# Growth rate of self-sputtering runaway

## Model and statement

A metal ion hits the target and sputters atoms. Some of these are ionised, and some of those ions return to the target. Let

- $Y$ be the mean number of atoms sputtered per incoming metal ion,
- $\alpha$ the fraction of these atoms that is ionised,
- $\beta$ the fraction of those ions that returns.

The gain $\Pi=\alpha\beta Y$ is then the mean number of returning metal ions per incoming one. All ions are taken as singly charged, so counting ions and counting charge are the same thing.

The delay $u$ runs from an impact to the impact of a returning descendant. It has a probability density $f(u)$ on $u\ge 0$ with finite mean $\tau$. The gain and the density do not change with time or current, and the delays of successive cycles are independent.

A seed charge $Q_0$ of metal ions strikes at $t=0$. Let $I(t)$ be the mean current of returning metal ions into the target, without secondary electrons. Let $Q(t)=Q_0+\int_0^t I\,dt'$ be the accumulated ion charge. The growth rate is defined as

$$\lambda=\limsup_{t\to\infty}\frac1t\ln\frac{Q(t)}{Q_0}.$$

A current proportional to $e^{\gamma t}$ with $\gamma>0$ has $\lambda=\gamma$.

The Laplace transform of the delay density is

$$\tilde f(s)=\int_0^\infty f(u)\,e^{-su}\,du .$$

It is continuous and strictly decreasing for $s\ge0$, with $\tilde f(0)=1$ and $\tilde f(s)\to0$ as $s\to\infty$. For $\Pi>1$ there is therefore one and only one $\gamma>0$ with $\Pi\tilde f(\gamma)=1$.

**Result.** For $\Pi>1$,

$$\lambda=\gamma,\qquad \Pi\tilde f(\gamma)=1,\qquad \gamma\ge\frac{\ln\Pi}{\tau}.$$

For exponentially distributed delays, $\gamma=(\Pi-1)/\tau$.

## Route A: current balance and convexity

### The growth rate

A current at time $t$ comes from the seed or from an earlier returning current:

$$I(t)=Q_0\Pi f(t)+\Pi\int_0^t f(u)\,I(t-u)\,du .$$

Define $A_T(s)=\int_0^T I(t)e^{-st}dt$, which is finite if finite charge arrives in finite time. Multiply the balance by $e^{-st}$ and integrate from 0 to $T$. Exchanging the order of integration gives

$$A_T(s)=Q_0\Pi\int_0^T f(t)e^{-st}dt+\Pi\int_0^T f(u)e^{-su}A_{T-u}(s)\,du .$$

Since $I\ge0$, we have $A_{T-u}\le A_T$, and hence

$$A_T(s)\le Q_0\Pi\tilde f(s)+\Pi\tilde f(s)A_T(s).$$

*Upper limit.* For $s>\gamma$ we have $\Pi\tilde f(s)<1$, so

$$A_T(s)\le\frac{Q_0\Pi\tilde f(s)}{1-\Pi\tilde f(s)}$$

for every $T$. The limit $A_\infty(s)$ is therefore finite. On $0\le t'\le t$ the factor $e^{-st'}$ is at least $e^{-st}$, which gives

$$Q(t)\le Q_0+e^{st}A_\infty(s).$$

Thus $\lambda\le s$ for every $s>\gamma$, and so $\lambda\le\gamma$.

*Lower limit.* Suppose $\lambda<\gamma$. Then there are constants $C$ and $\lambda'$ with $0<\lambda'<\gamma$ and $Q(t)\le Ce^{\lambda' t}$. Integration by parts gives

$$A_T(\gamma)=[Q(T)-Q_0]e^{-\gamma T}+\gamma\int_0^T[Q(t)-Q_0]e^{-\gamma t}dt,$$

which stays bounded as $T\to\infty$. The balance at $s=\gamma$ then becomes

$$A_\infty(\gamma)=Q_0+A_\infty(\gamma).$$

This is impossible for $Q_0>0$ and finite $A_\infty(\gamma)$. Hence $\lambda=\gamma$.

### The bound

The convex function $e^{-\gamma u}$ lies on or above its tangent at $u=\tau$:

$$e^{-\gamma u}\ge e^{-\gamma\tau}\,[1-\gamma(u-\tau)].$$

Average both sides over $f$. The linear term vanishes because $\tau$ is the mean, so

$$\frac1\Pi=\tilde f(\gamma)\ge e^{-\gamma\tau}.$$

Taking logarithms gives $\gamma\tau\ge\ln\Pi$.

### Exponential delays

For $f(u)=e^{-u/\tau}/\tau$ the transform is $\tilde f(s)=1/(1+s\tau)$. The condition $\Pi\tilde f(\gamma)=1$ reads $1+\gamma\tau=\Pi$, hence $\gamma=(\Pi-1)/\tau$.

## Route B: counting generations

This route sorts the ions by the number $n$ of completed cycles. Generation $n$ carries the total charge $Q_0\Pi^n$. Its arrival time is $T_n$, the sum of $n$ independent delays, with $T_0=0$. Therefore

$$Q(t)=Q_0\sum_{n=0}^\infty \Pi^n\,P(T_n\le t).$$

### The bound, without the transform

Choose $\varepsilon>0$. By the weak law of large numbers, $P(T_n\le n(\tau+\varepsilon))\to1$. For all sufficiently large $n$, at least half of generation $n$ has thus arrived by $t_n=n(\tau+\varepsilon)$:

$$Q(t_n)\ge\tfrac12 Q_0\Pi^n .$$

For $t_n\le t<t_{n+1}$ the accumulated charge is at least $Q(t_n)$, and $t_{n+1}/t_n\to1$. Hence

$$\liminf_{t\to\infty}\frac1t\ln\frac{Q(t)}{Q_0}\ge\frac{\ln\Pi}{\tau+\varepsilon}.$$

Letting $\varepsilon\to0$ gives $\lambda\ge\ln\Pi/\tau$.

### The growth rate

*Upper limit.* For $s>\gamma$, an arrival with $T_n\le t$ satisfies $1\le e^{s(t-T_n)}$. Averaging gives $P(T_n\le t)\le e^{st}\tilde f(s)^n$. The sum over generations is a convergent geometric series:

$$Q(t)\le\frac{Q_0\,e^{st}}{1-\Pi\tilde f(s)}.$$

So $\lambda\le s$ for every $s>\gamma$, and $\lambda\le\gamma$.

*Lower limit.* Define the reweighted density

$$g(u)=\Pi e^{-\gamma u}f(u).$$

It is normalised because $\Pi\tilde f(\gamma)=1$. Its mean $\mu$ is positive, and it is finite because $u e^{-\gamma u}$ is bounded. For $n$ delays with sum $T_n$,

$$\Pi^n f(u_1)\cdots f(u_n)=e^{\gamma T_n}g(u_1)\cdots g(u_n).$$

Choose $0<\varepsilon<\mu$ and set $t_n=n(\mu+\varepsilon)$. Keep the arrivals with $|T_n-n\mu|\le n\varepsilon$. On these, $e^{\gamma T_n}\ge e^{\gamma n(\mu-\varepsilon)}$. Under $g$ their probability tends to 1 by the law of large numbers, so for large $n$

$$Q(t_n)\ge\tfrac12Q_0\,e^{\gamma n(\mu-\varepsilon)} .$$

As before, the values between successive $t_n$ do not alter the rate, and

$$\liminf_{t\to\infty}\frac1t\ln\frac{Q(t)}{Q_0}\ge\gamma\,\frac{\mu-\varepsilon}{\mu+\varepsilon}.$$

Letting $\varepsilon\to0$ and combining with the upper limit gives $\lambda=\gamma$. Together with the bound on $\lambda$ above, this yields $\gamma\ge\ln\Pi/\tau$.

### Exponential delays

For exponential delays and $n\ge1$, $T_n$ has density $t^{n-1}e^{-t/\tau}/[\tau^n(n-1)!]$. Summing the generations directly gives

$$I(t)=Q_0\frac{\Pi}{\tau}e^{-t/\tau}\sum_{n=1}^\infty\frac{(\Pi t/\tau)^{n-1}}{(n-1)!}
=Q_0\frac{\Pi}{\tau}\,e^{(\Pi-1)t/\tau}.$$

The current grows at the rate $(\Pi-1)/\tau$ from the start.

## What each route assumes

Both routes use the premises of the model: constant $\Pi>1$, a fixed delay density, independent successive delays and a positive seed. Both use the finite mean $\tau$ for the bound; neither needs it for $\lambda=\gamma$.

| | Route A | Route B |
|---|---|---|
| Starting point | balance of the mean current | sum over generations |
| Extra premise | finite charge in finite time | none; the geometric series proves finite charge |
| Tool for the bound | convexity of the exponential | weak law of large numbers |
| Tool for the rate | finite or divergent transform of $I$ | reweighted delays |
| What is proved about $\ln(Q/Q_0)/t$ | its limit superior is $\gamma$ | its limit exists and is $\gamma$ |

## A model aluminium target just above threshold

Take a model aluminium target with assumed values $Y=$ 1.45, $\alpha=$ 0.9 and $\beta=$ 0.8, and an assumed mean delay $\tau=$ 8 × 10⁻⁶ s. The gain is $\Pi=$ 1.044. The rates below belong to this model.

Three delay densities with the same mean are compared:

- **Exponential:** $\gamma=(\Pi-1)/\tau$, with variance $\sigma^2=\tau^2$.
- **Two stages:** two independent exponential delays, each of mean $\tau/2$, follow one another. Then $\tilde f(s)=(1+s\tau/2)^{-2}$, so $\gamma=2(\sqrt\Pi-1)/\tau$ and $\sigma^2=\tau^2/2$.
- **Uniform on $0\le u\le2\tau$:** $\gamma$ is the positive root of $\Pi(1-e^{-2\gamma\tau})=2\gamma\tau$, with $\sigma^2=\tau^2/3$.

| Delay density | $\gamma$ (s$^{-1}$) | $1/\gamma$ (s) |
|---|---:|---:|
| Exponential | 5500 | 1.818 × 10⁻⁴ |
| Two stages | 5441 | 1.838 × 10⁻⁴ |
| Uniform | 5422 | 1.844 × 10⁻⁴ |
| Bound $\ln\Pi/\tau$ | 5382 | 1.858 × 10⁻⁴ |

The exponential rate exceeds the bound by 2.2 percent. The closeness of the rows follows from an expansion in $x=\ln\Pi$. If the variance $\sigma^2$ is finite, then for small $s$

$$\ln\tilde f(s)=-\tau s+\tfrac12\sigma^2s^2+o(s^2).$$

Inserting $\ln\tilde f(\gamma)=-x$ and solving for $\gamma$ gives

$$\gamma=\frac{x}{\tau}+\frac{\sigma^2x^2}{2\tau^3}+o(x^2),\qquad x\to0^+ .$$

The mean delay sets the first-order rate, and the spread of delays enters at second order.

The gain $\Pi$ is varied from just above 1 to 2 at fixed mean delay $\tau$, and the scaled rate $\gamma\tau$ is plotted for the three delay densities together with the bound $\ln\Pi$. The curves merge towards the threshold and spread apart as the gain rises, with the exponential delays growing fastest. At the gain of the model target, $\Pi=$ 1.044, they still lie close together.

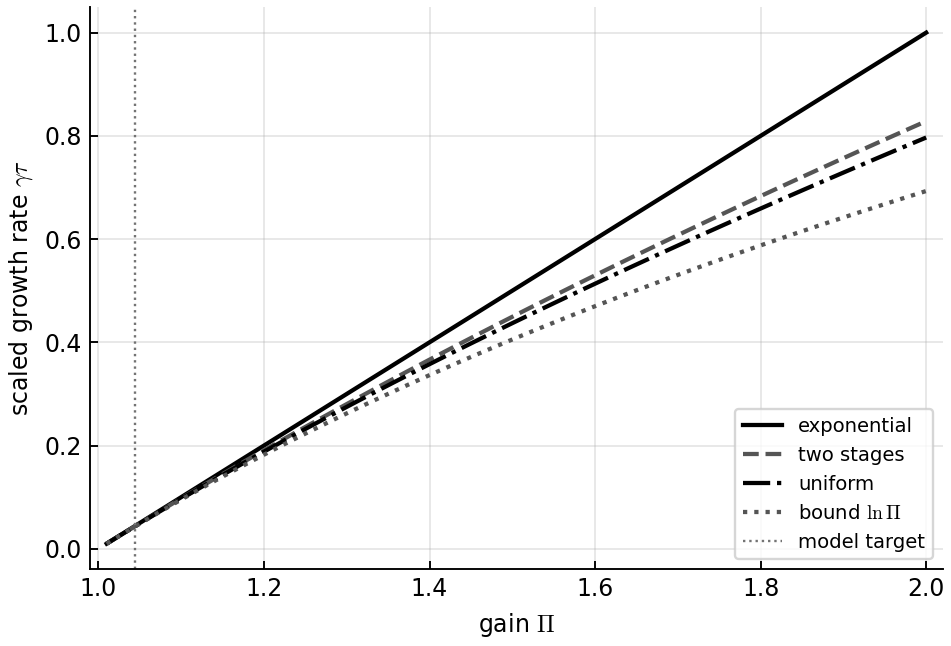

The bound cannot be raised for all densities of given mean. With $k$ independent exponential stages, each of mean $\tau/k$, the condition $\Pi\tilde f(\gamma)=1$ gives

$$\gamma_k=\frac{k}{\tau}\left(\Pi^{1/k}-1\right)\longrightarrow\frac{\ln\Pi}{\tau},\qquad k\to\infty .$$

Read in the other direction, the bound limits the gain: $\Pi\le e^{\gamma\tau}$. For a made-up reading $\gamma=$ 6000 s$^{-1}$ and the same assumed $\tau$, the gain is at most 1.049, whatever the shape of the delay density.